# Plateau and saturation of an unbalanced synthetic antiferromagnet

Two ferromagnetic layers with moments per area $m_1>m_2$ are coupled antiferromagnetically. In a rising field $B=\mu_0H$ their net moment first stays at $m_1-m_2$, then grows linearly, and finally stays at $m_1+m_2$. The two kinks lie at

$$B_p=J\left(\frac1{m_2}-\frac1{m_1}\right),\qquad B_s=J\left(\frac1{m_2}+\frac1{m_1}\right).$$

This page derives the curve from two vectors with length ratio 3:2, the ratio of the layers in Co(3 nm)/Ru/Co(2 nm) when both have the same magnetisation. It then repeats the argument for any $m_1>m_2$.

## Premises and conventions

- Each layer is uniformly magnetised and has a fixed moment per area $m_i=M_st_i$, measured in amperes.
- The film is laterally extended, and field and magnetisations lie in its plane. The demagnetising energy is then zero.
- The layers have no anisotropy.
- The coupling energy per area is $J\cos\theta$, where $\theta$ is the angle between the two moments. With $J>0$, the antiparallel state has the lowest coupling energy.
- The state at each field is a minimum of the energy. Thermal fluctuations are left out.

Let $\varphi_1$ and $\varphi_2$ be the angles of the moments from the field, so that $\theta=\varphi_1-\varphi_2$. The energy per area is

$$E=J\cos(\varphi_1-\varphi_2)-B\,(m_1\cos\varphi_1+m_2\cos\varphi_2).$$

## The smallest model: lengths 3 and 2

Let $u$ be the moment per area of 1 nm of the magnetic material. Then $m_1=3u$ and $m_2=2u$. With the reduced energy $e=E/J$ and the reduced field $b=uB/J$,

$$e=\cos(\varphi_1-\varphi_2)-b\,(3\cos\varphi_1+2\cos\varphi_2).$$

### Step 1: use the net moment as the variable

Let $M$ be the length of the net moment in units of $u$, and $\psi$ its angle from the field. Adding the two vectors gives

$$M^2=3^2+2^2+2\cdot3\cdot2\cos\theta=13+12\cos\theta .$$

Hence $M$ runs from 1 (antiparallel) to 5 (parallel). The coupling term is a function of $M$, and the field term is $-bM\cos\psi$:

$$e=\frac{M^2-13}{12}-bM\cos\psi .$$

### Step 2: minimise

The pair can be rotated as a whole without changing $M$. For $b>0$ the lowest energy at fixed $M$ therefore has $\psi=0$. Completing the square gives

$$e=\frac{(M-6b)^2}{12}-3b^2-\frac{13}{12},\qquad 1\le M\le5 .$$

This is a parabola in $M$ with its lowest point at $M=6b$. If that point lies outside the allowed interval, the minimum is at the nearer end:

$$M(b)=\begin{cases}1, & 0<b\le\tfrac16\\[2pt] 6b, & \tfrac16\le b\le\tfrac56\\[2pt] 5, & b\ge\tfrac56\end{cases}$$

The plateau is the lower end of the interval, and saturation is the upper end. The saturation field is five times the field at which the plateau ends.

At $b=0$ the antiparallel pair has no preferred direction. Reversing the field reverses the net moment, so the curve steps from $-1$ to $+1$ at zero field.

### Step 3: find the two angles

Between the kinks the net moment points along the field, so the transverse components cancel: $3\sin\varphi_1=-2\sin\varphi_2$. Choose $\varphi_1\ge0$ and $\varphi_2\le0$; the mirror image has the same energy. The triangle with sides 3, 2 and $M$ gives

$$\cos\varphi_1=\frac{M^2+5}{6M},\qquad \cos\varphi_2=\frac{M^2-5}{4M},\qquad M=6b .$$

The thin layer turns from antiparallel to parallel. The thick layer starts along the field, turns away from it and comes back. Its largest tilt follows from

$$\cos\varphi_1=\frac16\left(M+\frac5M\right),$$

which is smallest at $M=\sqrt5$. There $\cos\varphi_2=0$, so the thin layer is perpendicular to the field, and $\sin\varphi_1=\tfrac23$. The largest tilt is 41.8°.

The torques confirm these angles. Setting the derivatives of $e$ with respect to $\varphi_1$ and $\varphi_2$ to zero gives

$$\sin(\varphi_1-\varphi_2)=3b\sin\varphi_1=-2b\sin\varphi_2 ,$$

and the angles above satisfy both equations.

The net moment rises in a straight line between the two kinks, although the contributions of the separate layers are curved. The plot shows all three components along the field against $b$, for lengths 3 and 2. The thick layer's contribution is smallest where the thin layer's passes through zero.

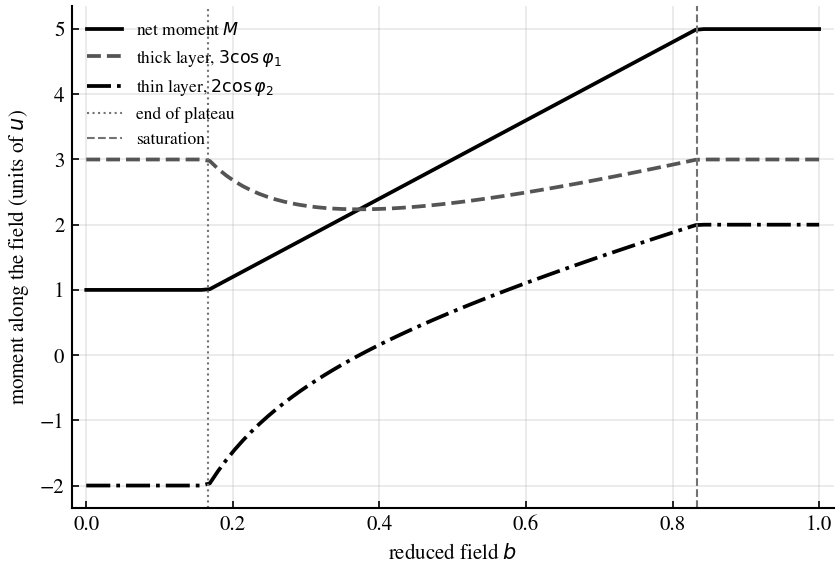

## Is there hysteresis?

A sweep could get stuck in a local minimum that is not the lowest state. The second derivatives of $e$ rule this out. The determinants of the $2\times2$ matrix of second derivatives at the four collinear states are:

| Thick layer | Thin layer | Determinant |
|---|---|---|
| along field | against field | $b(1-6b)$ |
| along field | along field | $b(6b-5)$ |
| against field | along field | $-b(1+6b)$ |
| against field | against field | $b(6b+5)$ |

A negative determinant means a saddle.

1. The first state has trace $2+b>0$. It is a minimum for $0<b<\tfrac16$ and a saddle above.
2. The second state has trace $5b-2$, which is positive when $b>\tfrac56$. It is a minimum there and a saddle below.
3. The third state is a saddle for every $b>0$.
4. The fourth state has trace $-2-5b<0$ and a positive determinant, so it is a maximum.

For non-collinear states, $M$ and $\psi$ can serve as independent coordinates. The stationary conditions $bM\sin\psi=0$ and $M=6b\cos\psi$ then leave $\psi=0$, $M=6b$, which is the canted state already found.

Each field away from the kinks thus has no local minimum above the lowest energy. Slow upward and downward sweeps give the same net moment, and the antiparallel state loses stability at the field where the canted state begins.

## Numbers for the Co/Ru/Co model stack

Take thicknesses of 3 nm and 2 nm, an assumed magnetisation $M_s$ of 1.4 × 10⁶ A/m in both layers, and an assumed coupling $J$ of 0.001 J/m². The results belong to this model stack.

- The moments per area are $m_1$ = 0.00420 A and $m_2$ = 0.00280 A.
- The plateau moment is 0.00140 A, and the saturation moment is 0.00700 A.
- The plateau ends at $B_p$ = 0.119 T.
- Saturation is reached at $B_s$ = 0.595 T.

The reduced field converts to tesla through $B=bJ/u$, with $J/u$ = 0.714 T.

| $b$ | $B$ (T) | $M$ (units of $u$) | $\varphi_1$ (degrees) | $-\varphi_2$ (degrees) |
|---|---|---|---|---|
| 1/12 | 0.0595 | 1 | 0 | 180 |
| 1/6 | 0.119 | 1 | 0 | 180 |
| 1/3 | 0.238 | 2 | 41.4 | 97.2 |
| 1/2 | 0.357 | 3 | 38.9 | 70.5 |
| 2/3 | 0.476 | 4 | 29.0 | 46.6 |
| 5/6 | 0.595 | 5 | 0 | 0 |
| 1 | 0.714 | 5 | 0 | 0 |

## The general statement

For any $m_1>m_2$, let $m$ be the net moment per area. The same vector sum gives $m^2=m_1^2+m_2^2+2m_1m_2\cos\theta$. With the net moment along the field,

$$E=\frac{J}{2m_1m_2}\left(m-\frac{m_1m_2B}{J}\right)^2-\frac{m_1m_2B^2}{2J}-\frac{J(m_1^2+m_2^2)}{2m_1m_2}.$$

The allowed interval is $m_1-m_2\le m\le m_1+m_2$. Inside it, the minimum lies at

$$m=\frac{m_1m_2}{J}\,B .$$

Setting $m=m_1-m_2$ gives $B_p$, and setting $m=m_1+m_2$ gives $B_s$. The corresponding applied fields are $H_p=B_p/\mu_0$ and $H_s=B_s/\mu_0$.

| Quantity | General | Lengths 3 and 2 |
|---|---|---|
| Plateau moment | $m_1-m_2$ | $u$ |
| End of plateau | $J(1/m_2-1/m_1)$ | $J/(6u)$ |
| Slope $dm/dB$ between kinks | $m_1m_2/J$ | $6u^2/J$ |
| Saturation field | $J(1/m_2+1/m_1)$ | $5J/(6u)$ |
| Saturation moment | $m_1+m_2$ | $5u$ |

For the model stack at 0.3 T, the linear law gives a net moment per area of 0.00353 A.

Three consequences help when reading a curve:

- **The line points to the origin.** Between the kinks $m$ is proportional to $B$, so the extended line passes through zero moment at zero field.
- **The field ratio gives the moment ratio.** Dividing the two kink fields gives $B_s/B_p=(m_1+m_2)/(m_1-m_2)$, which contains no $J$.
- **Balance removes the plateau.** As $m_2\to m_1$, $B_p\to0$ and $B_s\to2J/m_1$.

## Coupling energy from an area

The lowest energy $E_{\min}(B)$ obeys $dE_{\min}/dB=-m$, because its derivatives with respect to the angles vanish. Integrate from zero field, where $E_{\min}=-J$, to saturation, where $E_{\min}=J-B_s(m_1+m_2)$:

$$\int_0^{B_s}\left[(m_1+m_2)-m(B)\right]dB=2J .$$

The area between the curve and its saturation level is the coupling energy needed to turn the pair from antiparallel to parallel. In the 3:2 model, the plateau contributes $\tfrac23J$ and the sloping part contributes $\tfrac43J$.

## Exercise

Another model stack obeys the same premises. Its made-up readings are a plateau end at 0.08 T, saturation at 0.72 T and a saturation moment per area of 0.0063 A. Find $m_1$, $m_2$ and $J$.

**Solution.** The field ratio gives $m_1-m_2=(m_1+m_2)B_p/B_s$. Combining this with the known sum,

$$m_{1,2}=\frac{m_1+m_2}{2}\left(1\pm\frac{B_p}{B_s}\right).$$

Hence $m_1$ = 0.00350 A and $m_2$ = 0.00280 A. The saturation formula then gives

$$J=\frac{B_s\,m_1m_2}{m_1+m_2},$$

which is 0.00112 J/m². The area rule provides a check: for this piecewise linear curve the area is $m_2(B_p+B_s)$, so $J=m_2(B_p+B_s)/2$, with the same value.